# Kinetic exchange in a two-site Hubbard dimer

Two electrons that repel each other on the same site, and can hop between two sites, acquire an energy that depends on their total spin. This guide derives that energy from the Hamiltonian. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The system is a model of one V–V dimer in monoclinic VO$_2$. Formal ionic counting, with each oxygen taken as O$^{2-}$, gives V$^{4+}$ and leaves one 3d electron per vanadium. The model rests on these premises:

- Each site $i=1,2$ has one orbital, and the two orbitals are orthonormal.
- The dimer holds two electrons and is decoupled from its surroundings.
- The terms kept are hopping, on-site repulsion and a difference of site energies. Spin–orbit coupling, direct exchange and repulsion between the sites are set to zero.

The Hamiltonian is

$$H=-t\sum_{\sigma}\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{i}n_{i\uparrow}n_{i\downarrow}+\frac{\Delta}{2}(n_1-n_2),$$

with $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$ and $n_i=n_{i\uparrow}+n_{i\downarrow}$. The parameters are real, with $U>0$ and $|\Delta|<U$. We take $t>0$: replacing $c_{2\sigma}$ by $-c_{2\sigma}$ reverses the sign of $t$ and leaves the other terms unchanged.

Energies are measured from that of one electron on each site without hopping. Spin operators are in units of $\hbar$. The exchange constant $J$ is defined by

$$H_{\rm spin}=J\left(\mathbf s_1\cdot\mathbf s_2-\tfrac14\right),$$

with the pair counted once, so $J>0$ favours the singlet.

**Predict.** How many two-electron states are there, and how many have one electron on each site?

There are four spin-orbitals, hence $\binom42=6$ states. Four have one electron on each site, since each spin can point up or down. The other two have both electrons on one site.

## 2. Sorting the states by total spin

The total spin is $\mathbf S=\mathbf s_1+\mathbf s_2$. Hopping moves an electron without changing its spin and has the same amplitude for both spins, so it commutes with $\mathbf S$. The site occupations $n_i$ also commute with $\mathbf S$, because a spin operator does not move an electron between sites. Finally, $n_{i\sigma}^2=n_{i\sigma}$ gives

$$n_{i\uparrow}n_{i\downarrow}=\tfrac12 n_i(n_i-1),$$

so the repulsion commutes with $\mathbf S$ too. States of different total spin therefore do not mix.

To fix the signs, define

$$|{\uparrow\downarrow}\rangle=c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}|0\rangle,\qquad |{\downarrow\uparrow}\rangle=c^\dagger_{1\downarrow}c^\dagger_{2\uparrow}|0\rangle,$$

$$|D_1\rangle=c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}|0\rangle,\qquad |D_2\rangle=c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}|0\rangle .$$

The raising operator $S^+=\sum_i c^\dagger_{i\uparrow}c_{i\downarrow}$ turns both $|{\uparrow\downarrow}\rangle$ and $|{\downarrow\uparrow}\rangle$ into $c^\dagger_{1\uparrow}c^\dagger_{2\uparrow}|0\rangle$.

**Predict.** Which combination of the two antiparallel states is the singlet?

The difference is annihilated by $S^+$ and has $S^z=0$, so it has $S=0$:

$$|S\rangle=\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2}.$$

The sum, $|T_0\rangle=(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$, joins the two parallel states to form the triplet. The states $|D_1\rangle$ and $|D_2\rangle$ are singlets, since $S^+$ acting on either would put two up electrons in one orbital. The count is three triplet states and three singlet states, six in all.

## 3. What hopping does

Call the hopping term $T$. It replaces one creation operator at a time by the operator of the same spin on the other site.

**Predict.** What does $T$ do to two parallel spins?

It would create two electrons of equal spin in one orbital, and $(c^\dagger_{i\sigma})^2=0$. The result is zero. The repulsion gives zero on these states as well, and the site energies cancel. Hence the parallel states have $E=0$. Because $H$ commutes with $\mathbf S$, the third triplet state has the same energy:

$$E_T=0 .$$

Now take the antiparallel states. From $|{\uparrow\downarrow}\rangle$, moving the down electron to site 1 gives $c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}|0\rangle=|D_1\rangle$, and moving the up electron to site 2 gives $c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}|0\rangle=|D_2\rangle$. Therefore

$$T|{\uparrow\downarrow}\rangle=-t\left(|D_1\rangle+|D_2\rangle\right).$$

**Predict.** Is the sign the same for $|{\downarrow\uparrow}\rangle$?

It is opposite. Moving the up electron to site 1 gives $c^\dagger_{1\downarrow}c^\dagger_{1\uparrow}|0\rangle=-|D_1\rangle$, because the creation operators anticommute. The move to site 2 likewise gives $-|D_2\rangle$. Thus

$$T|{\downarrow\uparrow}\rangle=+t\left(|D_1\rangle+|D_2\rangle\right).$$

The sum of the two lines vanishes, which confirms $T|T_0\rangle=0$. Their difference, divided by $\sqrt2$, is

$$T|S\rangle=-\sqrt2\,t\left(|D_1\rangle+|D_2\rangle\right).$$

A doubly occupied site 1 costs $U+\Delta$, since both electrons have site energy $\Delta/2$. A doubly occupied site 2 costs $U-\Delta$. In the order $|S\rangle,|D_1\rangle,|D_2\rangle$ the singlet block is

$$M=\begin{pmatrix}0&-\sqrt2\,t&-\sqrt2\,t\\-\sqrt2\,t&U+\Delta&0\\-\sqrt2\,t&0&U-\Delta\end{pmatrix}.$$

## 4. Equal sites: the energies in closed form

Set $\Delta=0$ and form $|D_\pm\rangle=(|D_1\rangle\pm|D_2\rangle)/\sqrt2$.

**Predict.** Which of these combinations couples to $|S\rangle$?

Since $T|S\rangle$ contains the sum of $|D_1\rangle$ and $|D_2\rangle$, it is $-2t\,|D_+\rangle$. The state $|D_-\rangle$ decouples and has energy $U$. What remains is

$$\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix},$$

with the characteristic equation $E(E-U)=4t^2$. Its roots are

$$E_\pm=\frac U2\pm\sqrt{\frac{U^2}{4}+4t^2}.$$

The square root exceeds $U/2$, so $E_-$ is negative and lies below the triplet. The splitting is

$$\boxed{J=E_T-E_-=\sqrt{\frac{U^2}{4}+4t^2}-\frac U2}$$

**Predict.** What should $J$ become as $U\to0$?

Without repulsion, two electrons of opposite spin fill the bonding orbital, whose energy is $-t$. The singlet energy is then $-2t$, so $J$ must tend to $2t$. The boxed formula does so.

## 5. From energies to a spin Hamiltonian

For one electron on each site, $\mathbf s_i^2=3/4$, and therefore

$$\mathbf s_1\cdot\mathbf s_2=\tfrac12\left(\mathbf S^2-\tfrac32\right).$$

This equals $-3/4$ in the singlet and $+1/4$ in the triplet.

**Predict.** What are the eigenvalues of $J(\mathbf s_1\cdot\mathbf s_2-\frac14)$?

They are $-J$ for the singlet and $0$ for the triplet, equal to the four lowest energies of the dimer. The other two energies, $U$ and $E_+=U+J$, are positive.

The lowest singlet $|g\rangle$ is not $|S\rangle$ itself, because it contains $|D_+\rangle$. Define a unitary map that sends $|g\rangle$ to $|S\rangle$ and leaves the triplet states alone. Under this map, $H$ restricted to its four lowest states becomes

$$-J\,|S\rangle\langle S|=J\left(\mathbf s_1\cdot\mathbf s_2-\tfrac14\right).$$

The spins in this formula thus act on the mapped states. The map joins states of equal total spin, so $\mathbf S$ keeps its meaning.

The admixture follows from the first row of the $2\times2$ problem. Write $|g\rangle=a|S\rangle+b|D_+\rangle$. Then $-2tb=-Ja$, so $b/a=J/(2t)$. The probability of finding both electrons on one site is

$$w=\frac{b^2}{a^2+b^2}=\frac{J^2}{J^2+4t^2}.$$

Putting $E=-J$ in the characteristic equation gives $J(U+J)=4t^2$. With this relation,

$$w=\frac{J}{U+2J}.$$

**Predict.** How is $w$ related to the slope of $J$ with respect to $U$?

By the Hellmann–Feynman theorem, $dE_-/dU$ is the expectation value of $\sum_i n_{i\uparrow}n_{i\downarrow}$, which is $w$. Since $E_-=-J$, this means $dJ/dU=-w$. A stronger repulsion lowers $J$ at a rate set by the double occupancy.

## 6. Expansion for strong repulsion

Let $x=16t^2/U^2$. The closed form becomes

$$J=\frac U2\left(\sqrt{1+x}-1\right).$$

For $x<1$, that is $4t<U$, the binomial series $\sqrt{1+x}=1+\frac x2-\frac{x^2}{8}+\dots$ converges.

**Predict.** What is the sign of the first correction to $4t^2/U$?

Inserting the series gives

$$J=\frac U2\left(\frac{8t^2}{U^2}-\frac{32t^4}{U^4}+\dots\right)=\frac{4t^2}{U}-\frac{16t^4}{U^3}+\dots$$

The correction is negative. The relation $J(U+J)=4t^2$ shows why: $J=4t^2/(U+J)$, and the denominator exceeds $U$. The leading term is therefore an upper bound on $J$ for every $t>0$ and $U>0$.

## 7. Unequal sites

Restore $\Delta$. Expanding $\det(E-M)=0$ along the first row gives

$$E\left[(E-U)^2-\Delta^2\right]-2t^2(E-U+\Delta)-2t^2(E-U-\Delta)=0 .$$

The terms in $\Delta$ cancel between the last two pieces:

$$E\left[(E-U)^2-\Delta^2\right]=4t^2(E-U).$$

The triplet stays at zero, so we look for a root $E=-J$ with $J>0$.

**Predict.** Substitute $E=-J$. What equation does $J$ obey?

Both sides change sign, which leaves

$$J\left[(U+J)^2-\Delta^2\right]=4t^2(U+J).$$

For $|\Delta|<U$ the bracket is positive. Dividing by it and splitting into partial fractions gives

$$\boxed{J=\frac{2t^2}{U+J-\Delta}+\frac{2t^2}{U+J+\Delta}}$$

For $J\ge0$ the right side is positive and decreases with $J$, while the left side rises from zero without bound. They cross exactly once. One singlet therefore lies below the triplet. The other two lie above it, because $E=0$ does not solve the cubic equation. The map of section 5 applies again, now with the lowest singlet of $M$, and gives the same form of spin Hamiltonian.

**Predict.** Does detuning strengthen or weaken the exchange?

The right side can be written as $4t^2(U+J)/[(U+J)^2-\Delta^2]$. At fixed $J$ it grows with $|\Delta|$, so the crossing moves to larger $J$. Within $|\Delta|<U$, detuning strengthens the exchange, whichever site is lowered.

### The expansion in hopping

Write the equation for $J$ as $F=0$, with

$$F=J\left[(U+J)^2-\Delta^2\right]-4t^2(U+J).$$

At $J=t=0$ the derivative $\partial F/\partial J=U^2-\Delta^2$ is not zero. By the implicit function theorem, $J$ has a power series in $t^2$ for sufficiently small $t$. Set $J=j_2t^2+j_4t^4+\dots$ and collect powers.

Order $t^2$ gives $j_2(U^2-\Delta^2)=4U$. Hence, at second order,

$$J^{(2)}=\frac{4t^2U}{U^2-\Delta^2}=\frac{2t^2}{U-\Delta}+\frac{2t^2}{U+\Delta}.$$

Order $t^4$ gives $j_4(U^2-\Delta^2)+2Uj_2^2-4j_2=0$. Inserting $j_2$,

$$j_4=-\frac{16U(U^2+\Delta^2)}{(U^2-\Delta^2)^3}.$$

**Predict.** Which earlier result should appear at $\Delta=0$?

The two coefficients reduce to $4/U$ and $-16/U^3$, in agreement with section 6.

### Reading the two terms

Second-order degenerate perturbation theory gives the same leading term and shows where each part comes from. The four states with one electron per site have equal energy at $t=0$, and $T$ has no matrix elements among them. The leading effective Hamiltonian therefore has elements

$$\langle\alpha|H^{(2)}|\beta\rangle=-\sum_{i}\frac{\langle\alpha|T|D_i\rangle\langle D_i|T|\beta\rangle}{E_{D_i}},\qquad E_{D_1}=U+\Delta,\quad E_{D_2}=U-\Delta .$$

**Predict.** Using the signs from section 3, what is the matrix in the basis $|{\uparrow\downarrow}\rangle,|{\downarrow\uparrow}\rangle$?

The amplitudes are $-t$ from the first state and $+t$ from the second. Products of equal amplitudes give $t^2$, and products of unequal ones give $-t^2$. So

$$H^{(2)}=-t^2\left(\frac1{U+\Delta}+\frac1{U-\Delta}\right)\begin{pmatrix}1&-1\\-1&1\end{pmatrix}=\frac{J^{(2)}}2\begin{pmatrix}-1&1\\1&-1\end{pmatrix}.$$

The spin Hamiltonian has the same matrix. Its diagonal is $J(-\frac14-\frac14)=-\frac J2$, and its off-diagonal element is $\frac J2$, from $\frac J2(s_1^+s_2^-+s_1^-s_2^+)$. The diagonal part describes an electron that hops over and returns. The off-diagonal part describes a virtual double occupancy that ends with the two spins interchanged. The term with $U-\Delta$ comes from double occupancy of the lower site when $\Delta>0$, and the term with $U+\Delta$ from that of the upper site.

## 8. Numerical illustration: a model V–V dimer

Take the dimer of section 1 with an assumed hopping $t=$ 0.7 eV and an assumed repulsion $U=$ 4 eV. These are parameters of the model, so the results below belong to the model. They satisfy $4t<U$, and the series of section 6 converges.

**Predict.** Before looking at the table, order these three values of $J$ for equal sites: the closed form, the leading term, and the sum of two terms.

A second case has an assumed detuning $\Delta=$ 1 eV. Its full value of $J$ comes from the numerical solution of the boxed equation of section 7.

| $J$ in eV | $\Delta=0$ | $\Delta=$ 1 eV |
|---|---|---|
| Order $t^2$ | 0.4900 | 0.5227 |
| Through order $t^4$ | 0.4300 | 0.4453 |
| Full two-site model | 0.4413 | 0.4624 |

In both columns the leading term is too large and the two-term sum is too small. For equal sites the leading term exceeds the full result by 11.0 percent, and the probability of double occupancy in the ground state is $w=$ 0.0904. The detuning raises the full $J$ by 21.1 meV. With equal sites, the model dimer has a singlet ground state, and its triplet lies 441 meV higher.

The expansion for strong repulsion in section 6 replaces the closed form of $J$ by its leading term or by the sum of two terms; all three are plotted here against $t$ for equal sites, with $U=$ 4 eV held fixed. They merge at small $t$ and separate as $t$ grows, the leading term lying above the closed form and the two-term sum below it. The vertical line marks $4t=U$, and to its left the series converges.

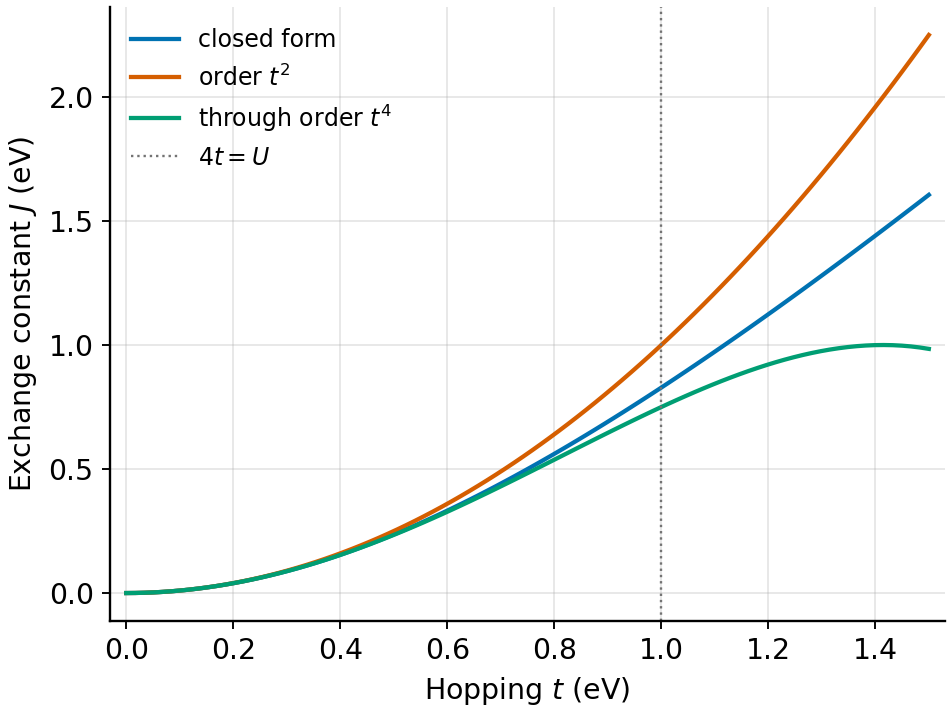

